# Furry's theorem and the three-photon loop in an electron gas

## Problem

A uniform gas of electrons on a rigid neutralising background serves as a model for the conduction electrons of an aluminium line. Its density is an assumed parameter, $n_0$ = 180 nm⁻³, so every numerical result below belongs to the model. The gas is at zero temperature and its chemical potential is held fixed. It is subject to the static electrostatic potential

$$\phi(x)=\phi_0\cos kx ,$$

with amplitude $\phi_0$ = 0.5 V and wavelength $2\pi/k$ = 0.5 nm. Here $\phi$ is the total potential, including that of the induced charge, and the electrons have no other interaction. The constants are $mc^2$ = 511.0 keV, $\hbar c$ = 197.3 eV nm and $e$ = 1.602 × 10⁻¹⁹ C.

**(a)** Prove Furry's theorem: the vacuum value of a time-ordered product of an odd number of currents vanishes. Find the relation that replaces it at nonzero chemical potential.

**(b)** Derive the corresponding relation between the two orientations of a closed electron loop.

**(c)** Calculate the three-photon loop of the gas for static electrostatic legs in the limit of long wavelength.

**(d)** Calculate the loop for nonrelativistic electrons when two legs each bring in the wave number $k$.

**(e)** Find the amplitudes of the $\cos kx$ and $\cos 2kx$ waves in the density, each to its lowest order in $\phi_0$.

## Conventions

We set $\hbar=c=k_B=1$ until the numbers are inserted, and use the metric $(+,-,-,-)$. The electron has charge $-e$, with $e>0$. The current

$$j^\nu=\tfrac12[\bar\psi,\gamma^\nu\psi]$$

counts electrons minus positrons. Thus $n=\langle j^0\rangle$ is the net electron density, and the charge density of these particles is $-en$. The coupling to the field is $\mathcal L_{\rm int}=eA_\nu j^\nu$, with $A_0=\phi$.

The letter $\mu$ is reserved for the chemical potential, which includes the rest energy. We work at a temperature $T>0$ and let $T\to0$ after the frequency sums have been done. The Fermi function is $f(\xi)=1/(e^{\xi/T}+1)$.

Charge conjugation is a unitary operator $\mathcal C$ that exchanges electrons and positrons. With $H$ the Hamiltonian in the absence of the applied potential, its properties are our premises:

$$\mathcal C j^\nu\mathcal C^{-1}=-j^\nu,\qquad \mathcal C H\mathcal C^{-1}=H,\qquad \mathcal C|0\rangle=|0\rangle .$$

## Solution

### Step 1. Currents in the vacuum

Let

$$O_N=\mathcal T\,j^{\nu_1}(y_1)\cdots j^{\nu_N}(y_N)$$

be the time-ordered product of $N$ currents at the space-time points $y_1,\dots,y_N$.

> **Predict.** Insert $\mathcal C^{-1}\mathcal C$ between each pair of neighbouring currents. What is $\mathcal C O_N\mathcal C^{-1}$, and what follows for its vacuum value?

The operator $\mathcal C$ leaves the time arguments unchanged, so it does not disturb the ordering. Each current supplies one minus sign, which gives $\mathcal C O_N\mathcal C^{-1}=(-1)^NO_N$. Since the vacuum is invariant,

$$\langle0|O_N|0\rangle=\langle0|\mathcal C O_N\mathcal C^{-1}|0\rangle=(-1)^N\langle0|O_N|0\rangle . \tag{1}$$

For odd $N$ the vacuum value equals its own negative and is therefore zero. This is **Furry's theorem**. The proof used two facts: the current is odd under $\mathcal C$, and the state is invariant under $\mathcal C$.

### Step 2. Currents in the gas

The gas is described by the statistical operator

$$w_\mu=\frac{1}{Z}\,e^{-(H-\mu Q)/T},\qquad Q=\int j^0\,d^3x ,$$

where $Z$ makes the trace equal to one.

> **Predict.** Which of the two facts is lost in the gas? Would heating a state with $\mu=0$ be enough to spoil the theorem?

The current is still odd, because that is an operator identity. The state changes, however. From $\mathcal CQ\mathcal C^{-1}=-Q$ and the invariance of $H$ we get $\mathcal Cw_\mu\mathcal C^{-1}=w_{-\mu}$: the conjugate of an electron gas is a positron gas. A trace is unchanged when every operator in it is conjugated, so $\langle O_N\rangle_\mu={\rm Tr}(w_\mu O_N)$ obeys

$$\langle O_N\rangle_\mu=(-1)^N\langle O_N\rangle_{-\mu}. \tag{2}$$

A product of an odd number of currents has an expectation value that is an odd function of $\mu$. It vanishes at $\mu=0$ for any temperature, so heating does not spoil the theorem. For $\mu\ne0$, Eq. (2) connects two different states and no longer forces a zero. This answers (a).

### Step 3. The two orientations of a loop

In the imaginary-frequency form of the Feynman rules, an electron line carries

$$S(p)=(\gamma\cdot p-m)^{-1}=\frac{\gamma\cdot p+m}{p^2-m^2},\qquad p^0=\mu+i\omega_l ,$$

with $\omega_l=(2l+1)\pi T$ and $l$ an integer. A loop momentum is summed with

$$\int_p\equiv T\sum_l\int\frac{d^3p}{(2\pi)^3}.$$

For $\mu=0$ and $T\to0$ this is the Wick-rotated Feynman integral of the vacuum. The photon frequencies are integer multiples of $2\pi iT$, and zero for a static field. We regulate with Pauli–Villars fields, which permits shifts of the loop momentum. The argument of this step holds for each regulator mass separately.

One orientation of a loop with $N$ vector vertices is

$$L_N(\mu)=\int_p{\rm tr}\big[\gamma^{\nu_1}S(p_1)\,\gamma^{\nu_2}S(p_2)\cdots\gamma^{\nu_N}S(p_N)\big]. \tag{3}$$

Vertex $r$ brings in the photon momentum $k_r=p_{r-1}-p_r$, with the labels counted cyclically. The reversed loop $\bar L_N$ visits the same vertices in the opposite order. The couplings and the sign of a closed fermion loop are the same for both orientations, and are left out of the definition.

In the Dirac representation the matrix $C=i\gamma^2\gamma^0$ satisfies

$$C\gamma^\nu C^{-1}=-(\gamma^\nu)^{\mathsf T}.$$

> **Predict.** What is $CS(p)C^{-1}$? Do the minus signs of the loop come from the vertices or from the propagators?

In the numerator of $S$, the term $\gamma\cdot p$ changes sign and is transposed, while $m$ is unaffected. The denominator is even in $p$. Hence

$$CS(p)C^{-1}=S(-p)^{\mathsf T}.$$

A propagator has its momentum reversed, and each vertex gives a minus sign. Insert $C^{-1}C$ between all factors in Eq. (3), and use the fact that a matrix and its transpose have the same trace:

$${\rm tr}\big[\gamma^{\nu_1}S(p_1)\cdots\gamma^{\nu_N}S(p_N)\big]=(-1)^N\,{\rm tr}\big[S(-p_N)\gamma^{\nu_N}\cdots S(-p_1)\gamma^{\nu_1}\big].$$

On the right, vertex $r$ has $S(-p_r)$ on its left and $S(-p_{r-1})$ on its right. It brings in $-p_r+p_{r-1}=k_r$, as before. The right-hand trace is therefore the integrand of the reversed loop, with loop momentum $-p$.

> **Predict.** Can a change of integration variables turn $-p$ back into $p$?

It can reverse $\mathbf p$ and $\omega_l$, whose ranges are symmetric. It cannot reverse $\mu$, which is not integrated over. The time component $-\mu-i\omega_l$ becomes $-\mu+i\omega_l$, and this belongs to a gas with the opposite chemical potential. Thus

$$L_N(\mu)=(-1)^N\,\bar L_N(-\mu). \tag{4}$$

At $\mu=0$ the two orientations differ by the factor $(-1)^N$. They are equal for even $N$ and cancel for odd $N$, which is Furry's theorem for diagrams.

Three vertices have two cyclic orders, so the complete three-photon loop is

$$\Gamma_3(\mu)\equiv L_3(\mu)+\bar L_3(\mu)=L_3(\mu)-L_3(-\mu). \tag{5}$$

It is odd in $\mu$ for all polarisations and momenta of the photons, in agreement with Eq. (2). This answers (b).

### Step 4. The loop at long wavelength

From here on all vertex indices are $0$ and all legs are static. The density is the loop with one vertex,

$$n=\int_p{\rm tr}\big[\gamma^0S(p)\big].$$

The potential adds $e\phi\gamma^0$ to $S^{-1}$. Expanding the inverse gives

$$(S^{-1}+e\phi\gamma^0)^{-1}=S-S\,e\phi\gamma^0\,S+S\,e\phi\gamma^0\,S\,e\phi\gamma^0\,S-\cdots .$$

Inserted in the density, the second term makes a loop with two vertices and the third a loop with three. Two Fourier components of $\phi$ can enter the third term in either order, and these orders are the two orientations. The change in density is therefore

$$\delta n=-L_2\,e\phi+\tfrac12\,\Gamma_3\,(e\phi)^2+\cdots, \tag{6}$$

where each loop is taken at the wave vectors of the Fourier components that multiply it. The three-photon loop is thus the quadratic response of the density.

> **Predict.** A constant $e\phi$ enters $S^{-1}$ together with $\gamma^0p^0$. How can $\Gamma_3$ at zero wave vector be obtained from the function $n(\mu)$?

A constant potential shifts $\mu$ to $\mu+e\phi$, so we expect a second derivative. At $T>0$ no $\omega_l$ is zero and no denominator vanishes, so the wave vectors can be set to zero inside the loop. Both orientations then have the integrand ${\rm tr}[(\gamma^0S)^3]$. From $\partial S/\partial\mu=-S\gamma^0S$ it follows that

$$\frac{\partial}{\partial\mu}{\rm tr}[\gamma^0S]=-{\rm tr}[(\gamma^0S)^2],\qquad \frac{\partial^2}{\partial\mu^2}{\rm tr}[\gamma^0S]=2\,{\rm tr}[(\gamma^0S)^3].$$

With the label "lw" for the long-wavelength limit,

$$-L_2^{\rm lw}=\frac{\partial n}{\partial\mu},\qquad \Gamma_3^{\rm lw}=\frac{\partial^2n}{\partial\mu^2}. \tag{7}$$

It remains to find $n(\mu)$. With $E=\sqrt{\mathbf p^2+m^2}$, the trace has an electron pole and a positron pole:

$${\rm tr}[\gamma^0S]=\frac{4p^0}{(p^0)^2-E^2}=\frac{2}{p^0-E}+\frac{2}{p^0+E}.$$

The frequency sum, taken symmetrically in $\pm\omega_l$, is the partial-fraction series of the hyperbolic tangent:

$$T\sum_l\frac1{i\omega_l+\xi}=\frac12\tanh\frac{\xi}{2T}=\frac12-f(\xi)=f(-\xi)-\frac12 . \tag{8}$$

Apply it with $\xi=\mu-E$ and with $\xi=\mu+E$. The constants cancel and leave

$$n(\mu)=2\int\frac{d^3p}{(2\pi)^3}\big[f(E-\mu)-f(E+\mu)\big].$$

This is the number of electrons minus the number of positrons per unit volume, with two spin states each. The regulator fields drop out of it as their masses go to infinity.

The thermal density is the zero-temperature density averaged over the chemical potential with the weight $-f'$. For $|\mu|\ne m$ its derivatives therefore tend to those of the zero-temperature density as $T\to0$. For $\mu>m$ the electrons fill a sphere, and

$$n=\frac{k_F^3}{3\pi^2},\qquad k_F=\sqrt{\mu^2-m^2}.$$

Using $dk_F/d\mu=\mu/k_F$ twice, we obtain

$$-L_2^{\rm lw}=\frac{\mu k_F}{\pi^2},\qquad \Gamma_3^{\rm lw}=\frac{1}{\pi^2}\left(k_F+\frac{\mu^2}{k_F}\right)=\frac{m^2}{\pi^2k_F}\left(1+\frac{2k_F^2}{m^2}\right). \tag{9}$$

This answers (c): the loop is positive in the electron gas. For $|\mu|<m$ no state is occupied at $T=0$, so $n$ and $\Gamma_3^{\rm lw}$ vanish. For $\mu<-m$ the sphere holds positrons, and $\Gamma_3^{\rm lw}$ has the opposite sign, as Eq. (5) requires.

### Step 5. The loop at finite wave number

We now take $\mu>m$ as fixed, and the argument of a loop shows its wave number. The premises of this step are $k_F\ll m$ and $2k\ll m$, and we keep the electron pole in its nonrelativistic form. Each factor $\gamma^0S$ is replaced by the number

$$g(\mathbf p)=\frac1{i\omega_l+\varepsilon_F-\varepsilon_{\mathbf p}},\qquad \varepsilon_{\mathbf p}=\frac{\mathbf p^2}{2m},\qquad \varepsilon_F=\frac{k_F^2}{2m},$$

and the trace is replaced by a factor 2 for spin. Two legs each bring in $\mathbf k$, directed along $x$, and the third removes $2\mathbf k$. The three electron lines carry $\mathbf p-\mathbf k$, $\mathbf p$ and $\mathbf p+\mathbf k$.

> **Predict.** Do the two orientations now cancel or add?

They add. Reversing the loop exchanges the two legs that bring in $\mathbf k$, and these legs are identical. Hence

$$\Gamma_3(k)=4\int_p g(\mathbf p-\mathbf k)\,g(\mathbf p)\,g(\mathbf p+\mathbf k).$$

Call the three energies $\varepsilon_1,\varepsilon_2,\varepsilon_3$. Split the product into partial fractions and apply Eq. (8) to each:

$$T\sum_l g\,g\,g=\sum_{i=1}^3\frac{f(\varepsilon_i-\varepsilon_F)}{\prod_{j\ne i}(\varepsilon_i-\varepsilon_j)}.$$

The constant $-\tfrac12$ of Eq. (8) has dropped out, because the three reciprocal products add up to zero. The whole expression stays finite where two energies coincide, so each term may be integrated as a principal value, written ${\rm P}$.

Shift the momentum in each term so that the Fermi function refers to $\mathbf p$, let $T\to0$, and define

$$D_s=\varepsilon_{\mathbf p}-\varepsilon_{\mathbf p+s\mathbf k}=-\frac{sk}{m}\left(p_x+\frac{sk}{2}\right).$$

The result is

$$\Gamma_3(k)=4\,{\rm P}\!\int_{|\mathbf p|<k_F}\frac{d^3p}{(2\pi)^3}\left[\frac1{D_1D_2}+\frac1{D_{-1}D_1}+\frac1{D_{-1}D_{-2}}\right]. \tag{10}$$

The same operations on the loop with two vertices give

$$L_2(k)=2\,{\rm P}\!\int_{|\mathbf p|<k_F}\frac{d^3p}{(2\pi)^3}\left[\frac1{D_1}+\frac1{D_{-1}}\right]. \tag{11}$$

> **Predict.** Each $D_s$ is linear in $p_x$. Find combinations that do not contain $p_x$. Can they reduce Eq. (10) to Eq. (11)?

The combinations are

$$D_2-2D_1=D_1+D_{-1}=D_{-2}-2D_{-1}=-\frac{k^2}{m}.$$

Dividing the first by $D_1D_2$ gives $1/(D_1D_2)=(m/k^2)(2/D_2-1/D_1)$, and the other two products split in the same way. The bracket in Eq. (10) becomes

$$\frac{2m}{k^2}\left[\frac1{D_2}+\frac1{D_{-2}}-\frac1{D_1}-\frac1{D_{-1}}\right].$$

Since $D_{\pm2}$ is $D_{\pm1}$ with $k$ doubled,

$$\Gamma_3(k)=\frac{4m}{k^2}\big[L_2(2k)-L_2(k)\big]. \tag{12}$$

One integral is left. The two terms of Eq. (11) are equal under $p_x\to-p_x$, and a slice of the Fermi sphere at fixed $p_x$ has the area $\pi(k_F^2-p_x^2)$. With $u=p_x/k_F$ and $z=k/2k_F$,

$$L_2(k)=-\frac{mk_F}{4\pi^2z}\,{\rm P}\!\int_{-1}^1\frac{1-u^2}{u+z}\,du .$$

Write $1-u^2=(1-z^2)-(u+z)(u-z)$. The first part gives a logarithm and the second gives $2z$, so

$$L_2(k)=-\frac{mk_F}{\pi^2}F(z),\qquad F(z)=\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right|. \tag{13}$$

Here $F$ is the Lindhard function. Inserting Eq. (13) in Eq. (12), with $k^2=4k_F^2z^2$, answers (d):

$$\boxed{\;\Gamma_3(k)=\frac{m^2}{\pi^2k_F}\,R(z),\qquad R(z)=\frac{F(z)-F(2z)}{z^2}\;} \tag{14}$$

> **Predict.** What must $R$ tend to as $z\to0$ if Steps 4 and 5 are to agree?

It must tend to 1. Expanding the logarithm gives $F(z)=1-z^2/3+O(z^4)$, so $F(z)-F(2z)=z^2+O(z^4)$, and the limit is indeed 1. Equation (14) then reproduces Eq. (9) without its relativistic term $2k_F^2/m^2$.

Step 5 thus gives each loop as its nonrelativistic long-wavelength value times a function of $z$ alone, and the figure shows these functions, $R(z)$ and $F(z)$, with the value $z$ = 0.3597 of our problem marked. While $F$ falls steadily, $R$ first rises above 1. It peaks just beyond $z=1/2$, where the wave number $2k$ of the third leg equals the diameter of the Fermi sphere, and then falls towards zero.

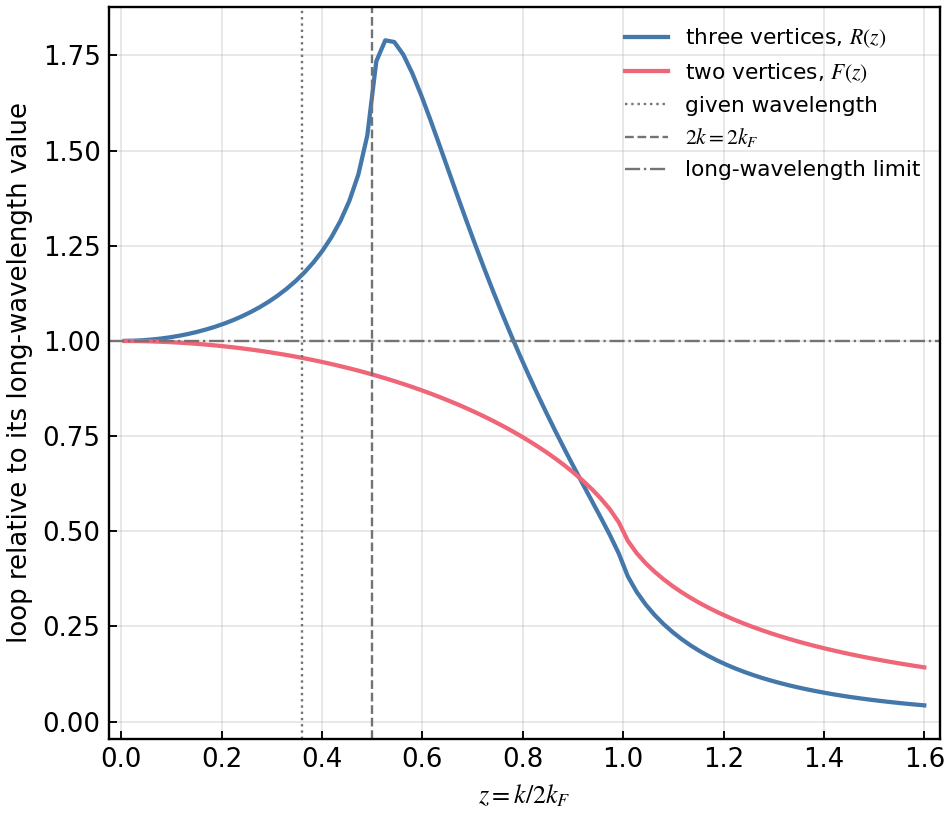

### Step 6. The density waves

Write the potential as $\phi=\tfrac12\phi_0(e^{ikx}+e^{-ikx})$ and insert it in Eq. (6).

> **Predict.** What numerical factor multiplies $\Gamma_3(k)(e\phi_0)^2$ in the amplitude of $\cos2kx$?

Taking $e^{ikx}$ twice gives $\tfrac12\Gamma_3(k)(e\phi_0/2)^2e^{2ikx}$. Adding the complex conjugate turns the exponential into $2\cos2kx$, so the factor is $\tfrac14$. The mixed product of $e^{ikx}$ and $e^{-ikx}$ is uniform and contributes to neither wave. Through second order in $\phi_0$,

$$\delta n=n_1\cos kx+n_2\cos2kx+\text{const}.$$

To restore the units, read $k$ and $k_F$ as wave numbers. Then $m$ becomes $m/\hbar^2$ in Eqs. (13) and (14), and $k_F/m$ becomes $\hbar k_F/mc$ in the bracket of Eq. (9):

$$n_1=\frac{m}{\hbar^2}\frac{k_F}{\pi^2}F(z)\,e\phi_0,\qquad n_2=\frac14\left(\frac{m}{\hbar^2}\right)^2\frac{R(z)}{\pi^2k_F}\,(e\phi_0)^2. \tag{15}$$

**The scales.** The data give the following values.

| Quantity | Value |
|---|---|
| $m/\hbar^2=mc^2/(\hbar c)^2$ | 13.12 eV⁻¹ nm⁻² |
| $k_F=(3\pi^2n_0)^{1/3}$ | 17.47 nm⁻¹ |
| $\varepsilon_F=\hbar^2k_F^2/2m$ | 11.62 eV |
| $k$ | 12.57 nm⁻¹ |
| $z=k/2k_F$ | 0.3597 |
| $e\phi_0$ | 0.500 eV |

The ratios $\hbar k_F/mc$ = 0.00675 and $2\hbar k/mc$ = 0.00971 are both much smaller than 1, as Step 5 requires.

**The loop at long wavelength.** The prefactor common to Eqs. (9) and (14) is

$(m/\hbar^2)^2/(\pi^2k_F)$ = (13.12 eV⁻¹ nm⁻²)² / (π² × 17.47 nm⁻¹) = 0.999 eV⁻² nm⁻³.

The unit is that of a density divided by an energy squared, as Eq. (6) demands. The relativistic term of Eq. (9) is a relative correction of $2(\hbar k_F/mc)^2$ = 9.10 × 10⁻⁵. With it, $\Gamma_3^{\rm lw}$ = 0.999 eV⁻² nm⁻³.

**The loop at the given wavelength.** Equation (13) gives $F(z)$ = 0.9557 and $F(2z)$ = 0.8039. Hence $R(z)$ = 1.173, and

$\Gamma_3(k)$ = 0.999 eV⁻² nm⁻³ × 1.173 = **1.17 eV⁻² nm⁻³**.

This is larger than the long-wavelength value. With one charge $e$ attached to each vertex, the three-photon coupling has the magnitude $e^3\Gamma_3(k)$ = 1.88 × 10⁸ C V⁻² m⁻³.

**The amplitudes.** With $mk_F/\pi^2\hbar^2$ = 23.2 eV⁻¹ nm⁻³, Eq. (15) answers (e):

$n_1$ = 23.2 eV⁻¹ nm⁻³ × 0.9557 × 0.500 eV = **11.1 nm⁻³**,

$n_2$ = ¼ × 1.17 eV⁻² nm⁻³ × (0.500 eV)² = **0.0732 nm⁻³**.

The second harmonic has 0.66 % of the amplitude of the first. Its charge-density amplitude is $-en_2$ = −1.17 × 10⁷ C m⁻³. Because $n_2>0$, it adds electrons at both the maxima and the minima of the potential.

**A check without units.** Using $n_0=k_F^3/3\pi^2$ and the definition of $\varepsilon_F$, the prefactor of the loop can be written as $3n_0/4\varepsilon_F^2$. Therefore

$$\frac{n_2}{n_0}=\frac3{16}\left(\frac{e\phi_0}{\varepsilon_F}\right)^2R(z).$$

With $e\phi_0/\varepsilon_F$ = 0.0430, the right-hand side is 4.07 × 10⁻⁴. Multiplying by $n_0$ returns 0.0732 nm⁻³.

### Step 7. Conjugating the result

> **Predict.** What happens to $n_1$ and $n_2$ if the potential is reversed? What happens if instead the electrons are replaced by positrons of the same density, with the background charge reversed?

By Eq. (15), reversing $\phi_0$ reverses $n_1$ and leaves $n_2$ unchanged.

Replacing the electrons by positrons sends $\mu$ to $-\mu$. A loop with two vertices is its own reverse, so Eq. (4) makes $L_2$ even in $\mu$, while Eq. (5) makes $\Gamma_3$ odd. In the positron gas the net electron density thus has the amplitudes $n_1$ = 11.1 nm⁻³ and $n_2$ = −0.0732 nm⁻³.

Making both changes reverses both waves, which is the charge conjugate of the original response:

$$\delta n(-\mu,-\phi)=-\delta n(\mu,\phi).$$

At $\mu=0$ the state is its own conjugate, so this relation makes $\delta n$ odd in $\phi$, and $n_2=0$, as Furry's theorem states. In the model gas the Fermi sphere of electrons has no matching sphere of positrons, and the three-photon loop produces a second harmonic of amplitude 0.0732 nm⁻³.